# Appendix A. Liquidus of a regular melt in equilibrium with nearly pure solid silicon

## A.1 Premises and conventions

Consider a binary system of silicon and a second element M at fixed pressure. The melt contains $n_{\rm Si}$ moles of silicon atoms and $n_{\rm M}$ moles of M atoms, with $n=n_{\rm Si}+n_{\rm M}$, and its silicon fraction is $x=n_{\rm Si}/n$. Molar quantities refer to one mole of atoms, $R$ is the gas constant, $T$ is the absolute temperature, and the superscripts $\ell$ and $s$ mark liquid and solid. The liquidus temperature $T_L(x)$ is the temperature at which a melt of composition $x$ is in equilibrium with crystalline silicon. The derivation rests on four premises.

1. **Phases.** The phases admitted are the melt and solid silicon. Both are unstressed bulk phases, with no interface contribution to the Gibbs energy. Solid M and compounds of M with silicon are excluded.
2. **Regular melt.** The entropy of mixing is ideal, and the molar excess Gibbs energy is $Wx(1-x)$, with $W$ independent of temperature and composition. The reference states are the pure liquids at the temperature $T$, supercooled where necessary.
3. **Pure solid.** The crystal contains no M, so its silicon chemical potential equals the molar Gibbs energy $g^s_{\rm Si}(T)$ of pure solid silicon.
4. **Equal heat capacities.** Pure silicon melts at $T_m$ with a molar enthalpy of fusion $L>0$, and the difference $\Delta c_p=c_p^\ell-c_p^s$ between its liquid and solid molar heat capacities is zero.

Premises 3 and 4 are relaxed in Section A.6.

## A.2 Chemical potential of silicon in the melt

By premise 2 the molar Gibbs energy of the melt is

$$
g(x,T)=x\,g^\ell_{\rm Si}+(1-x)\,g^\ell_{\rm M}+RT\left[x\ln x+(1-x)\ln(1-x)\right]+Wx(1-x), \tag{A1}
$$

where $g^\ell_{\rm Si}(T)$ and $g^\ell_{\rm M}(T)$ belong to the pure liquids. In the molar enthalpy $g-T\,\partial g/\partial T$ the logarithmic terms cancel, leaving an enthalpy of mixing $Wx(1-x)$. This fixes the sign convention: for $W>0$, mixing the pure liquids absorbs heat.

The chemical potential of silicon is the derivative of the total Gibbs energy $ng$ with respect to $n_{\rm Si}$ at fixed $n_{\rm M}$, temperature and pressure. Since $\partial n/\partial n_{\rm Si}=1$ and $\partial x/\partial n_{\rm Si}=(1-x)/n$, the product and chain rules give

$$
\mu^\ell_{\rm Si}=g+(1-x)\,g', \tag{A2}
$$

where a prime denotes $\partial/\partial x$ at fixed $T$. Differentiating (A1),

$$
g'=g^\ell_{\rm Si}-g^\ell_{\rm M}+RT\ln\frac{x}{1-x}+W(1-2x). \tag{A3}
$$

Insert (A1) and (A3) into (A2) and collect terms of the same kind. The terms in $g^\ell_{\rm M}$ cancel, and those in $g^\ell_{\rm Si}$ add up to $g^\ell_{\rm Si}$. The terms in $\ln(1-x)$ cancel, and those in $\ln x$ add up to $RT\ln x$. The excess terms give $W(1-x)[x+1-2x]=W(1-x)^2$. Hence

$$
\mu^\ell_{\rm Si}=g^\ell_{\rm Si}+RT\ln x+W(1-x)^2. \tag{A4}
$$

Relative to pure liquid silicon, the activity coefficient $\gamma$ therefore obeys $RT\ln\gamma=W(1-x)^2$.

## A.3 Gibbs energy of fusion

Equation (A4) refers to pure liquid silicon, whereas the equilibrium involves the solid. The two are connected by the Gibbs energy of fusion, $\Delta g_f=g^\ell_{\rm Si}-g^s_{\rm Si}=\Delta h_f-T\Delta s_f$. At $T_m$ the pure phases coexist, so $\Delta g_f=0$ and the entropy of fusion is $L/T_m$.

At fixed pressure $dh=c_p\,dT$ and $ds=c_p\,dT/T$ in each phase. Integrating from $T_m$ to $T$ with a constant $\Delta c_p$ gives

$$
\Delta h_f=L+\Delta c_p\,(T-T_m),\qquad \Delta s_f=\frac{L}{T_m}+\Delta c_p\ln\frac{T}{T_m}.
$$

Combining the two,

$$
\Delta g_f=L\left(1-\frac{T}{T_m}\right)+\Delta c_p\,\varphi(T),\qquad \varphi(T)=T-T_m-T\ln\frac{T}{T_m}. \tag{A5}
$$

Premise 4 removes the second term. What remains is positive below $T_m$, where the pure solid has the lower Gibbs energy.

## A.4 The liquidus

Transferring $dn$ moles of silicon from the crystal to the melt changes the total Gibbs energy by $\Delta\mu\,dn$, where $\Delta\mu=\mu^\ell_{\rm Si}-g^s_{\rm Si}$. At fixed temperature and pressure the Gibbs energy is a minimum in equilibrium. With both phases present the transfer can run in either direction, so equilibrium requires $\Delta\mu=0$. By premise 3, M cannot cross the interface and supplies no second condition.

Equations (A4) and (A5), with $\Delta c_p=0$, give

$$
\Delta\mu=L\left(1-\frac{T}{T_m}\right)+RT\ln x+W(1-x)^2. \tag{A6}
$$

This is linear in $T$ and can be written $\Delta\mu=\Delta h_d-T\Delta s_d$, with

$$
\Delta h_d=L+W(1-x)^2,\qquad \Delta s_d=\frac{L}{T_m}-R\ln x. \tag{A7}
$$

Because $\Delta s_d=-\partial\Delta\mu/\partial T$, these are the entropy and enthalpy of dissolving one mole of solid silicon in a large amount of melt. Each is the sum of a fusion term and a mixing term. For $0<x\le1$ we have $\ln x\le0$, so $\Delta s_d>0$ and the equation $\Delta\mu=0$ has the single root $\Delta h_d/\Delta s_d$:

$$
\boxed{\;T_L(x)=\frac{L+W(1-x)^2}{L/T_m-R\ln x}\;} \tag{A8}
$$

The root is a positive temperature when $L+W(1-x)^2>0$. At $x=1$ it equals $T_m$.

Substituting (A8) back into (A6) gives

$$
\Delta\mu=\Delta s_d\,(T_L-T). \tag{A9}
$$

Above $T_L$, $\Delta\mu$ is negative and dissolving the crystal lowers the Gibbs energy. Below $T_L$ it is positive and crystallization lowers the Gibbs energy.

Setting $W=0$ in (A8) gives the liquidus of the ideal melt, $T_{\rm id}=L/\Delta s_d$. The interaction displaces it by

$$
T_L-T_{\rm id}=\frac{W(1-x)^2}{\Delta s_d}. \tag{A10}
$$

Thus a positive $W$, which raises the chemical potential of dissolved silicon, raises the liquidus, and a negative $W$ lowers it.

## A.5 Stability and slope

The condition $\Delta\mu=0$ makes the Gibbs energy stationary. To establish a minimum, separation of the melt into two liquids must also be ruled out. Differentiating (A3) and using $x(1-x)\le1/4$,

$$
g''=\frac{RT}{x(1-x)}-2W\;\ge\;4RT-2W. \tag{A11}
$$

At the liquidus temperature, $g$ is therefore strictly convex over the whole composition range if

$$
T_L>\frac{W}{2R}. \tag{A12}
$$

For $W\le0$ every positive $T_L$ meets this condition.

Now draw the tangent to $g$ at the composition $x$. By (A2) its height at the pure-silicon end is $\mu^\ell_{\rm Si}$, which at $T_L$ equals $g^s_{\rm Si}$. The solid thus lies on the tangent, while convexity places every liquid of another composition above it. The molar Gibbs energy of a mixture of phases is the average of their values weighted by amount, so no mixture lies below the tangent. Condition (A12) is consequently sufficient for the melt and the crystal to form the stable state among the phases of premise 1.

The slope follows by differentiating $\Delta\mu(x,T_L)=0$ along the liquidus. From (A2), $\partial\Delta\mu/\partial x=(1-x)g''$, and from (A7), $\partial\Delta\mu/\partial T=-\Delta s_d$. Therefore

$$
\frac{dT_L}{dx}=\frac{(1-x)\,g''}{\Delta s_d}=\frac{RT_L/x-2W(1-x)}{L/T_m-R\ln x}. \tag{A13}
$$

The slope is positive wherever (A12) holds. If (A12) holds at one composition, it then continues to hold at every larger $x$, and the liquidus rises monotonically to $T_m$.

At $x=1$ the slope is $RT_m^2/L$, so that

$$
T_m-T_L=\frac{RT_m^2}{L}\,(1-x)+O\!\left((1-x)^2\right). \tag{A14}
$$

This is van 't Hoff's law of freezing-point depression for a solute that stays out of the solid. Its leading term does not contain $W$.

## A.6 Nearly pure solid and unequal heat capacities

**Solute in the crystal.** Replace premise 3 by a solid that holds a given equilibrium fraction $y\ll1$ of M, obeying Henry's law. At fixed temperature this means $d\mu^s_{\rm M}=RT\,dy/y$. The Gibbs–Duhem relation $(1-y)\,d\mu^s_{\rm Si}+y\,d\mu^s_{\rm M}=0$ then gives $d\mu^s_{\rm Si}=-RT\,dy/(1-y)$, and integration from $y=0$ yields

$$
\mu^s_{\rm Si}=g^s_{\rm Si}+RT\ln(1-y).
$$

The term $RT\ln x$ in (A6) becomes $RT\ln[x/(1-y)]$, and the equilibrium temperature becomes $\Delta h_d/[\Delta s_d+R\ln(1-y)]$. To first order in $y$ it exceeds (A8) by

$$
\delta T_y=\frac{RT_L}{\Delta s_d}\,y. \tag{A15}
$$

The relative shift is $Ry/\Delta s_d$, so a solid is nearly pure for the purpose of (A8) when $y\ll1$ and $y\ll\Delta s_d/R$.

**Heat-capacity difference.** Keep the solid pure, but replace premise 4 by a constant $\Delta c_p\ne0$ at unchanged $L$ and $T_m$. By (A5) and (A9), equilibrium now requires $\Delta s_d\,(T_L-T)+\Delta c_p\,\varphi(T)=0$. Put $T=T_L+\delta T_c$. To first order in $\Delta c_p$, the function $\varphi$ can be evaluated at $T_L$, and

$$
\delta T_c=\frac{\Delta c_p\,\varphi(T_L)}{\Delta s_d}. \tag{A16}
$$

Since $\varphi(T_m)=0$ and $d\varphi/dT=-\ln(T/T_m)$, the function $\varphi$ has its maximum, zero, at $T_m$. A positive $\Delta c_p$ therefore lowers the liquidus wherever $T_L\ne T_m$.

## A.7 Numerical illustration: a model silver–silicon melt

Let M be silver and let the melt contain 30 atomic percent silicon, so that $x$ = 0.30. The model is defined by three assumed, round parameters: $T_m$ = 1700 K, $L$ = 50 kJ/mol and $W$ = 10 kJ/mol. All results below belong to this model rather than to the real alloy.

The terms of (A7) are:

| Quantity | Fusion term | Mixing term | Sum |
|---|---|---|---|
| $\Delta h_d$ in kJ/mol | 50.0 | 4.9 | 54.9 |
| $\Delta s_d$ in J/(mol K) | 29.41 | 10.01 | 39.42 |

Their ratio, by (A8), is the liquidus temperature

**$T_L$ = 1393 K,**

which lies 307 K below the assumed melting point. It exceeds $W/2R$ = 601 K, so (A12) is satisfied and the melt is stable against separation into two liquids. By (A13), the liquidus rises at this composition by 6.24 K per atomic percent of silicon.

An ideal melt of the same composition has $T_{\rm id}$ = 1268 K. The interaction thus raises the liquidus by 124 K, and by (A10) each further 1 kJ/mol in $W$ adds 12.4 K.

The silicon fraction $x$ is varied in the figure, which shows the liquidus (A8) at fixed $T_m$ = 1700 K and $L$ = 50 kJ/mol for $W$ = 10 kJ/mol, for the ideal melt, and for an interaction of the same size but opposite sign. Near $x=1$ all three curves approach the van 't Hoff line (A14), whose slope does not contain $W$. As the melt becomes poorer in silicon they spread apart, with positive $W$ raising the liquidus and negative $W$ lowering it by the same amount, as (A10) requires.

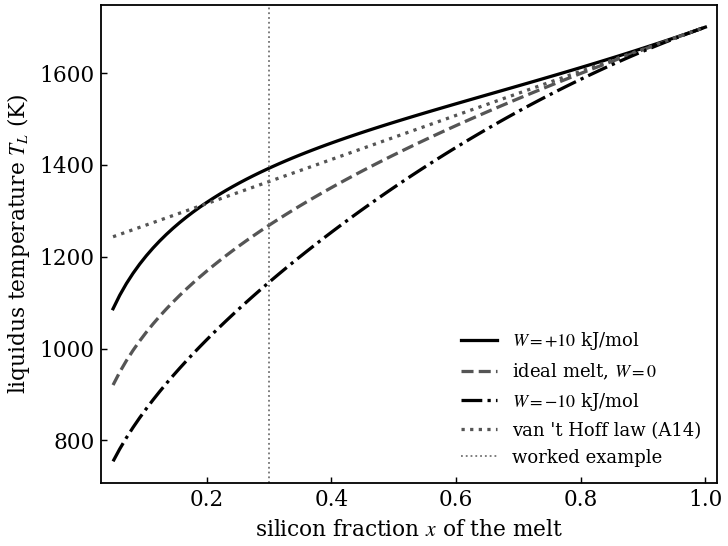

An assumed silver fraction $y$ = 0.0001 in the crystal raises the liquidus by 0.029 K according to (A15). An assumed $\Delta c_p$ = 2 J/(mol K) lowers it by 1.5 K according to (A16). Both shifts are smaller in magnitude than that caused by a change of 1 kJ/mol in $W$.